Mn(H₂O)₆²⁺ with two dispersions: how does the proton relaxation rate respond when I change one parameter?

I am modelling the longitudinal relaxation of water protons (γI/2π = 42.58 MHz/T) in a solution with P = 2.0 × 10⁻⁵ manganese ions per water molecule. My model of Mn(H₂O)₆²⁺ has spin S = 5/2, q = 6 bound waters and these assumed parameters:

electron g factor: g = 2
ion–proton distance: r = 0.28 nm
scalar coupling: A/ħ = 4.0 × 10⁶ rad/s
rotational correlation time (rank 2): τR = 30 ps
residence time of a bound proton: τM = 25 ns
mean square zero-field splitting: Δ² = 1.0 × 10¹⁹ rad²/s²
correlation time of that splitting: τv = 3 ps

Against the logarithm of the proton Larmor frequency ν, the rate falls in two steps. What happens at ν = 0.01, 0.5 and 50 MHz if, with everything else fixed, I (a) double τR, (b) increase r by 5%, (c) double Δ², or (d) double τM or make it 100 times longer? Can I get signs and rough sizes before calculating?

Answer

Yes. The step at lower frequency is scalar, and electron relaxation and exchange set its correlation time. The step at higher frequency is dipolar, and tumbling sets its correlation time. To predict a response, find which term changes, what share of the rate it has, and on which side of its step you are. If τM changes, also compare it with the relaxation time of a bound proton, to which it adds in the denominator of (1) below. All numbers below belong to your model.

Premises and equations

Take the electron spin as a point dipole with isotropic g. The scalar coupling is A I·S, with spins in units of ħ. The zero-field splitting ħ S·D·S has zero mean, D is traceless, and Δ² = ⟨Tr D²⟩. Rotation, exchange and electron relaxation are independent and have exponential correlation functions, with one longitudinal time T1e and one transverse time T2e for the electron.

The Larmor frequencies are ωI = 2πν and ωS = gμBωI/(ħγI) = 657 ωI. Assume ωI ≪ ωS, ħωS ≪ kBT, Pq ≪ 1 and motional narrowing, meaning that Δτv ≪ 1 and that the times τc1, τc2 and τe2 below are short compared with the relaxation time T1M of a bound proton. The Solomon–Bloembergen–Morgan equations then give the inner-sphere rate R1:

R1 = Pq/(T1M + τM)   (1)

1/T1M = K[3j(ωI, τc1) + 7j(ωS, τc2)] + C j(ωS, τe2)   (2)

Here

j(ω, τ) = τ/(1 + ω²τ²),
K = (2/15)(μ0/4π)² γI² g² μB² S(S+1)/r⁶,
C = (2/3)(A/ħ)² S(S+1),
1/τci = 1/τR + 1/τM + 1/Tie for i = 1, 2,
1/τe2 = 1/τM + 1/T2e.

Rotation is absent from τe2 because I·S does not depend on the orientation of the complex. The electron rates are

1/T1e = (w/5)[1/(1 + ωS²τv²) + 4/(1 + 4ωS²τv²)],
1/T2e = (w/10)[3 + 5/(1 + ωS²τv²) + 2/(1 + 4ωS²τv²)],

where w = (Δ²τv/5)[4S(S+1) − 3] = 1.92 × 10⁸ s⁻¹ is their common value at zero field.

The starting curve

At zero field τc1 and τc2 both equal τc = 29.8 ps, and τe2 equals τe = 4.31 ns. Rotation supplies 99.3% of 1/τc, and electron relaxation supplies 83% of 1/τe.

Since j falls to half at ωτ = 1, the scalar step lies at ν₁ = 0.056 MHz and the dipolar step at ν₂ = 8.1 MHz. The 3j term stays on its plateau, because ωIτc1 is 0.0094 at your highest frequency.

Call your three frequencies low, middle and high. Let f₃, f₇ and fs be the shares of the three terms in (2), and let fd = f₃ + f₇ be the dipolar share.

Quantity | low | middle | high
R1 (s⁻¹) | 67.2 | 21.8 | 6.79
ωSτe2 | 0.18 | 8.9 | 1100
ωSτc2 | 0.0012 | 0.062 | 6.2
f₃ (%) | 9.4 | 29.3 | 94.4
f₇ (%) | 21.9 | 68.0 | 5.6
fs (%) | 68.7 | 2.8 | 0
τM/T1M (%) | 1.4 | 0.46 | 0.14

Two rules

First, multiplying a correlation time by k multiplies j by

F = k(1 + x²)/(1 + k²x²), with x = ωτ.   (3)

This tends to k for small x and to 1/k for large x. A longer correlation time raises a term well below its step and lowers it well above.

Second, τM/T1M is small, so R1 ≈ (Pq/T1M)(1 − τM/T1M). Multiply each term of (2) by its own factor F, and change τM by δτM. Dropping products of F − 1 with τM/T1M or δτM/T1M leaves

δR1/R1 ≈ Σ f(F − 1) − δτM/T1M.   (4)

(a) Doubling τR

The time τc nearly doubles, so the dipolar step moves to about ν₂/2, and the scalar term is unchanged. At the low and middle frequencies both dipolar terms double, and the gain is fd: +31% and +97%. At the high frequency the 3j term doubles while the 7j term roughly halves, giving f₃ − f₇/2 = +92%.

The sign is positive between these frequencies too. For τc1 = τc2 = τ and ωIτ ≪ 1, the derivative of the dipolar bracket with respect to τ is, with x = ωSτ,

3 + 7(1 − x²)/(1 + x²)² = 17/8 + 7(x² − 3)²/[8(1 + x²)²] > 0.

(b) Increasing r

No correlation time changes, so neither step moves. With A fixed, both dipolar terms scale as r⁻⁶, which gives F = 0.746. The estimate fd(F − 1) is −7.9%, −25% and −25%. The loss is smallest at the low frequency, where the unchanged scalar term carries most of the rate.

(c) Doubling Δ²

The electron rates double, so τe is multiplied by

k = (1/τM + w)/(1/τM + 2w) = 0.547.

The scalar plateau drops by this factor and its step moves up to ν₁/k. By (3), the old and new scalar terms cross at x² = 1/k, that is at ν₁/√k = 0.076 MHz. The dipolar time τc also shortens, by a fraction of about wτc = 0.57%.

At the low frequency, expect fs(k − 1) − fd wτc = −31%. The middle frequency lies beyond the crossing, and the sign reverses: fs(1/k − 1) − fd wτc = +1.7%. At the high frequency the 3j term dominates and the shortening of τc1 gives −f₃τc/T1e = −0.25%, with T1e taken at that field.

(d) Lengthening τM

Two effects enter. A longer stay lengthens the correlation times in (2), but it also adds to the denominator of (1). Doubling τM multiplies τe by

k′ = (1/τM + w)/(1/(2τM) + w) = 1.09

and lengthens τc by a fraction of about τc/(2τM). In (4), the scalar contribution is fs(k′ − 1) at the low frequency and fs(1/k′ − 1) at the other two. Adding fd τc/(2τM) − τM/T1M gives +5.1%, −0.63% and −0.08%.

The gain at low field turns into a loss if you keep going. At zero field, hold the dipolar rate Rd = 10Kτc fixed and insert τe = τM/(1 + wτM) into 1/T1M = Rd + Cτe. Then

d(T1M + τM)/dτM = 1 − C/[Rd + (C + Rd w)τM]².

This passes from negative to positive, so that R1 has a maximum, at

τM = (√C − Rd)/(C + Rd w) = 74 ns.

Maximising (1) numerically at zero field, with τc free to vary, gives 74 ns.

A residence time 100 times longer, τM′ = 2500 ns, lies far past this maximum. It exceeds T1M at the low frequency, so use (1) in place of (4). With T1M held fixed, the change is (T1M + τM)/(T1M + τM′) − 1, or −58%, −31% and −12%. The fastest rate loses most, because (1) keeps R1 below Pq/τM′ = 48 s⁻¹.

The calculation

Evaluating (1) and (2) in full, with the field dependence of both electron rates, gives these changes of R1 in percent:

Change | low | middle | high
τR doubled | +30.3 | +93.6 | +90.6
r up by 5% | −7.84 | −24.6 | −25.4
Δ² doubled | −30.2 | +1.6 | −0.22
τM doubled | +4.4 | −0.62 | −0.09
τM × 100 | −56.0 | −31.1 | −12.2

Each estimate has the right sign and lies within a fifth of the calculated change. At the high frequency, the rate of this model responds strongly to τR and r, while doubling Δ² or τM moves it by less than 1%. At the low frequency, doubling Δ² removes about as much as doubling τR adds.

Two steps, at ν₁ and ν₂, mark the starting curve of R1 against ν, plotted from (1) and (2) beside three curves that each change one parameter and keep the rest fixed. Doubling τR raises the rate throughout, whereas doubling Δ² lowers the low-field plateau, crosses the starting curve near 0.076 MHz and leaves the dipolar step almost untouched. Making τM 100 times longer lowers the whole curve, most where the rate is fastest.

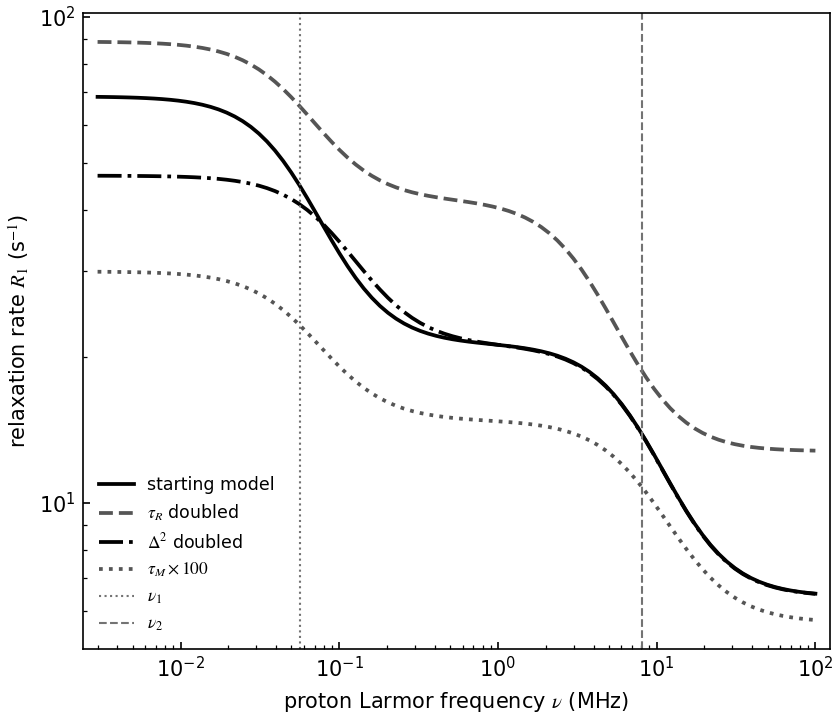

